# Growth maximum and etching threshold for silicon tetrachloride

**Conventions.** $P$ is the partial pressure of SiCl$_4$ at the silicon surface. $R$ is the rate at which the surface height changes, positive for growth and negative for etching.

**Premises.**

- Temperature and hydrogen partial pressure are fixed; an inert diluent takes up changes in $P$.
- Deposition, SiCl$_4$ + 2H$_2$ → Si + 4HCl, is first order in $P$.
- Etching, SiCl$_4$ + Si → 2SiCl$_2$, is second order in $P$.
- HCl and SiCl$_2$ are carried away and do not react further with the surface.

## Problem 1. The net rate

Deposition events occur at a rate $k_dP$ and etching events at a rate $k_eP^2$, both per unit area, with $k_d,k_e>0$. Solid silicon holds $N$ atoms per unit volume. Find $R(P)$ and check the silicon balance.

**Solution.** A deposition event adds one Si atom to the solid, and an etching event removes one. The net number of atoms added per area and time is $k_dP-k_eP^2$. Each atom occupies a volume $1/N$, so

$$R=aP-bP^2,\qquad a=\frac{k_d}{N},\quad b=\frac{k_e}{N}.$$

Balance: both reactions consume one SiCl$_4$ per event, so silicon arrives at the rate $k_dP+k_eP^2$. It leaves as SiCl$_2$ at the rate $2k_eP^2$. The difference, $k_dP-k_eP^2$, is what the solid gains.

The reaction equation fixes the number of atoms removed per event. The exponent 2 is a separate kinetic premise.

## Problem 2. The threshold

Find the pressure $P_0>0$ at which growth turns into etching, and the two opposing rates there.

**Solution.** Factor the rate:

$$R=P\,(a-bP).$$

For $P>0$ the sign of $R$ is that of $a-bP$. Hence

$$P_0=\frac{a}{b},$$

with growth for $0<P<P_0$ and etching for $P>P_0$. The slope $dR/dP=a-2bP$ equals $-a$ at $P_0$, opposite to its value $+a$ at $P=0$.

At the threshold, deposition and etching both run at $aP_0=bP_0^2=a^2/b$. The surface stands still because two nonzero rates cancel.

## Problem 3. The maximum

Find the largest growth rate $R_m$ and its pressure $P_m$. Express $R$ through $x=P/P_0$.

**Solution.** Complete the square:

$$R=\frac{a^2}{4b}-b\left(P-\frac{a}{2b}\right)^2.$$

The square is never negative and $b>0$, so

$$R_m=\frac{a^2}{4b},\qquad P_m=\frac{a}{2b}=\frac{P_0}{2}.$$

The growth maximum lies at half the threshold pressure. With $P=xa/b$,

$$R=4R_m\,x(1-x).$$

The rate is unchanged under $x\to1-x$: each growth rate between 0 and $R_m$ belongs to two pressures, placed symmetrically about $P_m$.

At $P_m$ deposition runs at $aP_m=2R_m$ and etching at $bP_m^2=R_m$. Half of the deposited silicon is etched away again.

## Problem 4. What the factor one half tests

Replace the etching term by $b_nP^n$ with real $n>1$ and $b_n>0$. Find $P_m/P_0$ and show that the value 1/2 singles out $n=2$.

**Solution.** The threshold obeys $P_0^{\,n-1}=a/b_n$. The stationary point obeys $a=nb_nP_m^{\,n-1}$, and it is a maximum because $R''=-n(n-1)b_nP^{n-2}<0$. Dividing the two conditions gives

$$\frac{P_m}{P_0}=n^{-1/(n-1)}=\exp\left(-\frac{\ln n}{n-1}\right).$$

For $n=2$ this is 1/2; for $n=3$ it is $1/\sqrt3$, or 0.577.

To show that no other order gives 1/2, differentiate the exponent:

$$\frac{d}{dn}\,\frac{\ln n}{n-1}=\frac{1-1/n-\ln n}{(n-1)^2}.$$

The function $\ln n+1/n-1$ vanishes at $n=1$ and has the derivative $(n-1)/n^2>0$ for $n>1$. It is therefore positive there, and the derivative above is negative. So $P_m/P_0$ rises strictly with $n$ and takes the value 1/2 once, at $n=2$.

## Problem 5. Both constants from two growth rates

A model reactor obeys the premises. Its readings, made up for this exercise, are $R_1=$ 25.6 nm/s at $P_1=$ 4 kPa and $R_2=$ 38.4 nm/s at $P_2=$ 12 kPa. Find $a$, $b$, $P_0$, $P_m$ and $R_m$.

**Solution.** Dividing the rate law by $P$ makes it linear, $R/P=a-bP$. Two readings then give

$$b=\frac{R_1/P_1-R_2/P_2}{P_2-P_1},\qquad a=\frac{R_1}{P_1}+bP_1.$$

The results are:

| Quantity | Value |
|---|---|
| $a$ | 8 nm/(s kPa) |
| $b$ | 0.400 nm/(s kPa²) |
| $P_0=a/b$ | 20 kPa |
| $P_m=a/(2b)$ | 10 kPa |
| $R_m=a^2/(4b)$ | 40 nm/s |

Both readings were taken during growth, yet they locate the threshold for etching.

The growth rate peaks at $P_m$, falls to zero at $P_0$ and gives way to etching that becomes faster as the pressure rises further. The curve is the net rate $R(P)$ at fixed temperature and hydrogen partial pressure, with $a=$ 8 nm/(s kPa) and $b=$ 0.400 nm/(s kPa²); the points are the two readings that determine it.

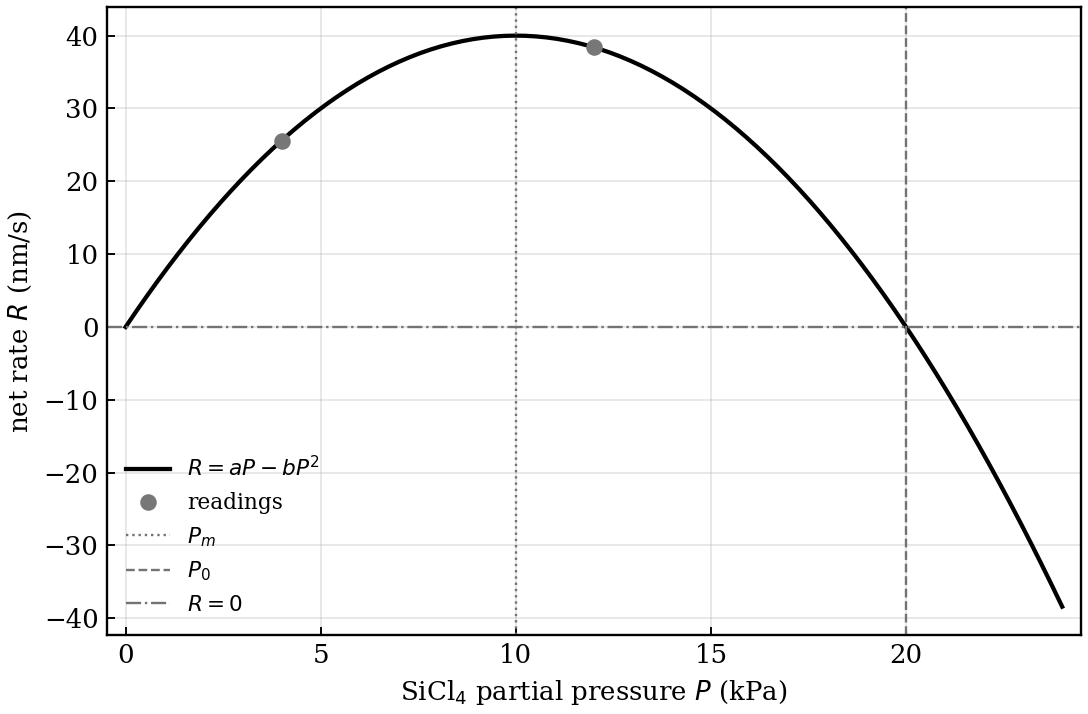

## Problem 6. Pressure for a chosen etch rate

The same reactor is to etch at a rate $E=-R=$ 15 nm/s. Find the pressure $P_e$.

**Solution.** With $x_e=P_e/P_0$, the scaled rate law gives

$$4R_m\,x_e(x_e-1)=E.$$

The roots of this quadratic are $\tfrac12\left(1\pm\sqrt{1+E/R_m}\right)$. The lower sign gives a negative pressure, so

$$P_e=\frac{P_0}{2}\left(1+\sqrt{1+\frac{E}{R_m}}\right)=P_m\left(1+\sqrt{1+\frac{E}{R_m}}\right).$$

Here $x_e=$ 1.086 and $P_e=$ 21.7 kPa. Since the root exceeds 1 for $E>0$, etching at any rate needs more than twice the pressure of fastest growth.

## Problem 7. In situ etching of a silicon wafer before epitaxy

A silicon wafer in the model reactor is etched with SiCl$_4$ and then overgrown from the same gas:

1. $P$ rises linearly from 0 to $P_e$ in $\tau_1=$ 5 s.
2. $P$ stays at $P_e$ for a time $t_h$.
3. $P$ falls linearly from $P_e$ to $P_m$ in $\tau_2=$ 5 s, and epitaxy continues at $P_m$.

The rate law is taken to hold at each instant with the instantaneous pressure. Find $t_h$ such that the surface, at its lowest, lies $d=$ 300 nm below the original wafer surface.

**Solution.**

*Rise.* The pressure starts below the threshold, so the wafer first grows. With $dt=(\tau_1/x_e)\,dx$, the height reached when $x=1$ is

$$h_0=\frac{4R_m\tau_1}{x_e}\int_0^1x(1-x)\,dx=\frac{2R_m\tau_1}{3x_e},$$

which is 123 nm. The original surface is buried under this much silicon before etching begins. At the end of the rise, $x=x_e$, the height is

$$h_1=\frac{4R_m\tau_1}{x_e}\left(\frac{x_e^2}{2}-\frac{x_e^3}{3}\right)=\frac23R_m\tau_1\,x_e(3-2x_e),$$

or 120 nm above the original surface.

*Hold.* The surface sinks by $Et_h$.

*Fall.* Etching continues until $x$ drops to 1. The time spent per unit of $x$ is $\tau_2/(x_e-\tfrac12)$, so the further depth removed is

$$\delta=\frac{4R_m\tau_2}{x_e-\frac12}\int_1^{x_e}x(x-1)\,dx=\frac{4R_m\tau_2\,(x_e-1)^2(2x_e+1)}{3(2x_e-1)},$$

or 5.37 nm. Here the integral is $(2x_e^3-3x_e^2+1)/6=(x_e-1)^2(2x_e+1)/6$.

*Sum.* The surface is lowest when the falling pressure crosses $P_0$. Its height is then $h_1-Et_h-\delta=-d$, hence

$$t_h=\frac{d+h_1-\delta}{E}.$$

This gives $t_h=$ 27.6 s. The estimate $d/E$, which ignores both ramps, gives 20 s. It is too short because $h_1>\delta$: the silicon left by the rise outweighs the extra etching during the fall.

After the crossing of $P_0$ the surface rises again. At $P_m=P_0/2=$ 10 kPa the epitaxial layer grows at the maximum rate $R_m=$ 40 nm/s. One gas thus etches the wafer above $a/b$ and grows the layer fastest at half that pressure.